## Life of a getter pellet limited by diffusion through its reacted shell

A porous zirconium alloy pellet removes oxygen from a process gas by binding it. The oxygen is bound first at the outer surface, so that a reacted shell forms around an unreacted core, and all later oxygen must diffuse through this shell. The derivation below gives the time at which a chosen fraction of the pellet has been used.

### Premises and conventions

1. **Geometry.** The pellet is a sphere of constant radius $R$. The distance from its centre is $r$, and every quantity depends on $r$ and the time $t$ alone.
2. **Capacity.** Full conversion binds $\rho$ molecules of $\mathrm{O_2}$ per unit volume of pellet, pores included. Oxygen is counted in molecules throughout, in the solid and in the gas.
3. **Sharp front.** At time $t$ the core $r<r_c(t)$ is unreacted and holds no oxygen gas. The shell $r_c<r<R$ is fully converted and binds nothing more. Binding is irreversible and so fast that the gas concentration at $r_c$ is zero. At the start $r_c(0)=R$.
4. **Transport.** Let $n(r,t)$ be the number of $\mathrm{O_2}$ molecules per unit pore volume in the shell. The flux per unit total cross-section, positive outward, is $J=-D\,\partial n/\partial r$. The constant $D$ is thus an effective diffusivity, which already contains the effects of porosity and of winding pores.
5. **Surface.** The gas outside holds the concentration at $r=R$ at a constant value $c$.
6. **Uniformity.** The temperature is constant and uniform, and the shell has a constant porosity $\varepsilon$.

The fraction converted is the conversion $X$. The converted volume is that of the sphere less that of the core, hence

$$
X=1-s^3,\qquad s=\frac{r_c}{R}=(1-X)^{1/3}. \tag{1}
$$

### Balances in the shell and at the front

A thin spherical layer of the shell stores oxygen in its pores alone. Equating the rise of its content to the net inflow gives

$$
\varepsilon\,\frac{\partial n}{\partial t}=\frac{D}{r^2}\frac{\partial}{\partial r}\!\left(r^2\frac{\partial n}{\partial r}\right),\qquad n(R,t)=c,\quad n(r_c,t)=0. \tag{2}
$$

During $dt$ the front moves by $dr_c<0$ and converts the volume $-4\pi r_c^2\,dr_c$. This binds $-4\pi r_c^2\rho\,dr_c$ molecules. They arrive by diffusion from the shell, which delivers $4\pi r_c^2D\,(\partial n/\partial r)_{r_c}\,dt$. The pores of the newly converted layer take up no gas to first order in $dt$, because $n=0$ at the front. Therefore

$$
\rho\,\frac{dr_c}{dt}=-D\left(\frac{\partial n}{\partial r}\right)_{r_c}. \tag{3}
$$

### Quasi-steady flow through the shell

As a further premise, the gas stored in the pores of the shell is now neglected: the left side of (2) is set to zero. The error that this causes is bounded further below. Then $r^2\,\partial n/\partial r$ does not depend on $r$. Integrating once more and imposing the two boundary values gives

$$
n(r)=c\,\frac{1/r_c-1/r}{1/r_c-1/R}. \tag{4}
$$

The numerator vanishes at $r=r_c$, and at $r=R$ the fraction equals one, as required. Since $\partial n/\partial r=c\,r^{-2}/(1/r_c-1/R)$, the number of molecules flowing inward per unit time is

$$
\dot N=4\pi r^2D\frac{\partial n}{\partial r}=\frac{4\pi Dc}{1/r_c-1/R}=4\pi DcR\,\frac{s}{1-s}. \tag{5}
$$

It is the same through every sphere in the shell, so it is also the rate at which the front binds oxygen.

### Integration of the front motion

Inserting the gradient at $r_c$ into (3) yields

$$
\rho\,\frac{dr_c}{dt}=-\frac{Dc}{r_c^2\,(1/r_c-1/R)} .
$$

The variables separate:

$$
-\rho\left(r_c-\frac{r_c^2}{R}\right)dr_c=Dc\,dt. \tag{6}
$$

The left side is integrated from $R$ at time zero to $r_c$ at time $t$. Reversing the limits removes the minus sign:

$$
Dc\,t=\rho\int_{r_c}^{R}\left(r-\frac{r^2}{R}\right)dr
=\rho\left[\frac{R^2-r_c^2}{2}-\frac{R^3-r_c^3}{3R}\right].
$$

With $r_c=sR$ the bracket becomes

$$
R^2\left[\frac{1-s^2}{2}-\frac{1-s^3}{3}\right]=\frac{R^2}{6}\left(1-3s^2+2s^3\right).
$$

Substituting $s=(1-X)^{1/3}$ from (1) gives the time to conversion $X$:

$$
\boxed{\,t(X)=\tau\left[1-3(1-X)^{2/3}+2(1-X)\right],\qquad \tau=\frac{\rho R^2}{6Dc}\,} \tag{7}
$$

At $X=0$ the bracket is $1-3+2=0$, and at $X=1$ it is one. Hence $\tau$ is the time to full conversion. It grows as the square of the radius and is inversely proportional to the surface concentration.

**Check by an oxygen balance.** The pellet has bound $\tfrac43\pi R^3\rho X$ molecules. Differentiating (7) gives

$$
\frac{dt}{dX}=2\tau\left[(1-X)^{-1/3}-1\right]=2\tau\,\frac{1-s}{s}.
$$

The rate of binding is therefore

$$
\frac{\tfrac43\pi R^3\rho}{dt/dX}=\frac{4\pi R^3\rho}{3}\cdot\frac{6Dc}{2\rho R^2}\cdot\frac{s}{1-s}=4\pi DcR\,\frac{s}{1-s},
$$

which is the flow (5).

### Early growth and the effect of curvature

Let $L=R-r_c$ be the shell thickness, so that $s=1-L/R$. The factorisation $1-3s^2+2s^3=(1-s)^2(1+2s)$ turns (7) into

$$
t=\frac{\rho L^2}{2Dc}\left(1-\frac{2L}{3R}\right). \tag{8}
$$

For $L/R\to0$ this is the parabolic law of a flat layer, $t=\rho L^2/(2Dc)$. At equal thickness the sphere needs less time than the flat layer, by the factor in parentheses. In terms of conversion, $L/R\to X/3$ as $X\to0$, and thus $t\to\tau X^2/3$.

The flow (5) diverges at $t=0$, where the shell has no thickness. The amount bound stays finite, because by the last relation it starts as $\sqrt t$.

The speed of the front follows from (6):

$$
-\frac{dr_c}{dt}=\frac{DcR}{\rho\,r_c(R-r_c)} .
$$

The product $r_c(R-r_c)$ is largest at $r_c=R/2$. The front therefore slows down until it reaches half the radius, where $X=7/8$, and speeds up afterwards. The uptake rate (5), in contrast, falls throughout, since $s/(1-s)$ decreases as $s$ decreases.

### Conversion at a given time

Equation (7) can be solved for $X$. Put $\theta=t/\tau$, with $0\le\theta\le1$, and $s=\tfrac12+y$. Expanding $1-3s^2+2s^3=\theta$ gives

$$
2y^3-\tfrac32y+\tfrac12=\theta,\qquad\text{or}\qquad 4y^3-3y=2\theta-1 .
$$

Setting $y=-\sin\phi$ turns the left side into $3\sin\phi-4\sin^3\phi=\sin3\phi$. The range $0\le s\le1$ corresponds to $-\pi/6\le\phi\le\pi/6$, on which $\sin3\phi$ rises from $-1$ to $1$. The solution is therefore unique:

$$
s(t)=\frac12-\sin\!\left[\frac13\arcsin\!\left(\frac{2t}{\tau}-1\right)\right],\qquad X(t)=1-s(t)^3. \tag{9}
$$

At $t=0$ the sine is $-1/2$ and $s=1$. At $t=\tau$ it is $1/2$ and $s=0$.

### Life set by a required uptake rate

The end of life may instead be defined by the uptake rate falling to a required value $q>0$. Write $G=4\pi DcR$. Setting $\dot N=q$ in (5) gives $s_q=q/(q+G)$. Since $\dot N$ falls throughout, the pellet meets the requirement up to this point and not beyond it. With $1-s_q=G/(q+G)$ and $1+2s_q=(3q+G)/(q+G)$, the factorised form of (7) becomes

$$
t_q=\tau\,\frac{G^2(3q+G)}{(q+G)^3}. \tag{10}
$$

As $q\to0$ this life tends to $\tau$. A positive requirement ends the life before full conversion.

### Bounds on the error of the quasi-steady step

The full problem (2) and (3) gives upper and lower bounds on the time at which the front reaches a given $r_c$. Denote that time by $t_{\text{full}}$, and consider the weighted content

$$
M(t)=\varepsilon\int_{r_c(t)}^{R}n(r,t)\left(r-\frac{r^2}{R}\right)dr .
$$

When $M$ is differentiated, the moving lower limit contributes nothing, because $n(r_c,t)=0$. Using (2) and $r-r^2/R=r^2(1/r-1/R)$,

$$
\frac{dM}{dt}=D\int_{r_c}^{R}\frac{\partial}{\partial r}\!\left(r^2\frac{\partial n}{\partial r}\right)\left(\frac1r-\frac1R\right)dr .
$$

Integration by parts leaves a boundary term at $r_c$, since the weight vanishes at $R$. The derivative of the weight is $-1/r^2$, so the remaining integral is that of $\partial n/\partial r$:

$$
\frac{dM}{dt}=-D\left(r_c-\frac{r_c^2}{R}\right)\left(\frac{\partial n}{\partial r}\right)_{r_c}+D\,[n(R,t)-n(r_c,t)] .
$$

The front balance (3) and the boundary values change this into

$$
\frac{dM}{dt}=\rho\left(r_c-\frac{r_c^2}{R}\right)\frac{dr_c}{dt}+Dc .
$$

At the start $M=0$, because the shell has no volume. Integrating over time gives

$$
Dc\,t_{\text{full}}=\rho\int_{r_c}^{R}\left(r-\frac{r^2}{R}\right)dr+\varepsilon\int_{r_c}^{R}n\left(r-\frac{r^2}{R}\right)dr. \tag{11}
$$

The first term on the right is $Dc$ times the quasi-steady time $t$ of (7). In the second term the weight is non-negative. By the maximum principle for the diffusion equation, a bounded solution $n$ lies between its boundary values $0$ and $c$. The second term therefore lies between zero and $\varepsilon c/\rho$ times the first, and

$$
t\le t_{\text{full}}\le\left(1+\frac{\varepsilon c}{\rho}\right)t. \tag{12}
$$

The relative error of (7) due to the quasi-steady step is thus at most $\varepsilon c/\rho$, the ratio of the largest possible pore content to the bound content.

### Numerical illustration: oxygen uptake from argon

Consider a model pellet of porous zirconium alloy with radius 1.5 mm. It is held at 700 K in argon at a total pressure of 10⁵ Pa, with an oxygen mole fraction $x$ of 10⁻⁵. The life is taken to end at the conversion $X=$ 0.8.

Three parameters of the model are assumed: a capacity $\rho$ of 10²² $\mathrm{O_2}$ molecules per cm³, an effective shell diffusivity $D$ of 0.01 cm²/s, and a shell porosity $\varepsilon$ of 0.4. The resulting times belong to this model pellet.

**Surface concentration.** With the gas treated as ideal and its composition at the pellet surface equal to that of the supply,

$$
c=\frac{xp}{k_BT},
$$

which is 1.03 × 10¹⁴ molecules per cm³.

**Time to full conversion.** Equation (7) gives $\tau=\rho R^2/(6Dc)$ = 3.62 × 10⁷ s, or 419 days.

**Time to the chosen conversion.** The relative core radius is $s=(1-X)^{1/3}$ = 0.585, which corresponds to a shell 0.623 mm thick. The bracket in (7) is 0.374. The life is therefore

$$
t=\tau\left(1-3s^2+2s^3\right),
$$

that is, 1.36 × 10⁷ s or 157 days. Converting the rest of the pellet would take a further 263 days, which is longer than the life itself.

The conversion $X$ is varied from 0 to 1 in the plot of the time (7) and its early form $\tau X^2/3$, with $R$ = 1.5 mm, $T$ = 700 K, $p$ = 10⁵ Pa, $x$ = 10⁻⁵, $\rho$ = 10²² cm⁻³ and $D$ = 0.01 cm²/s held fixed. The two curves merge at small $X$, but the time (7) then rises ever more steeply and reaches 419 days at full conversion, where the early form gives only 140 days. The vertical line marks the chosen end of life at $X$ = 0.8.

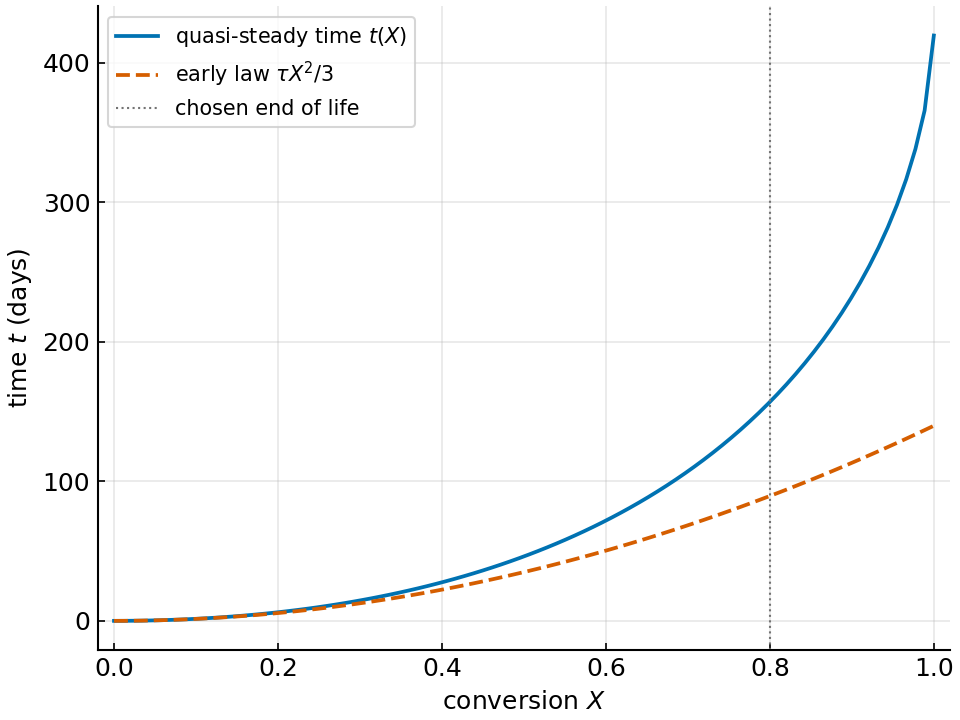

**Amount and rate.** By the end of this life the pellet has bound $\tfrac43\pi R^3\rho X$ = 1.13 × 10²⁰ molecules of $\mathrm{O_2}$. Its uptake rate (5) has fallen to 2.75 × 10¹² molecules per second.

**Quasi-steady error.** The bound $\varepsilon c/\rho$ is 4.1 × 10⁻⁹. By (12), pore storage delays the end of life by at most 0.056 s. Within the stated premises, the life of the model pellet is thus 157 days.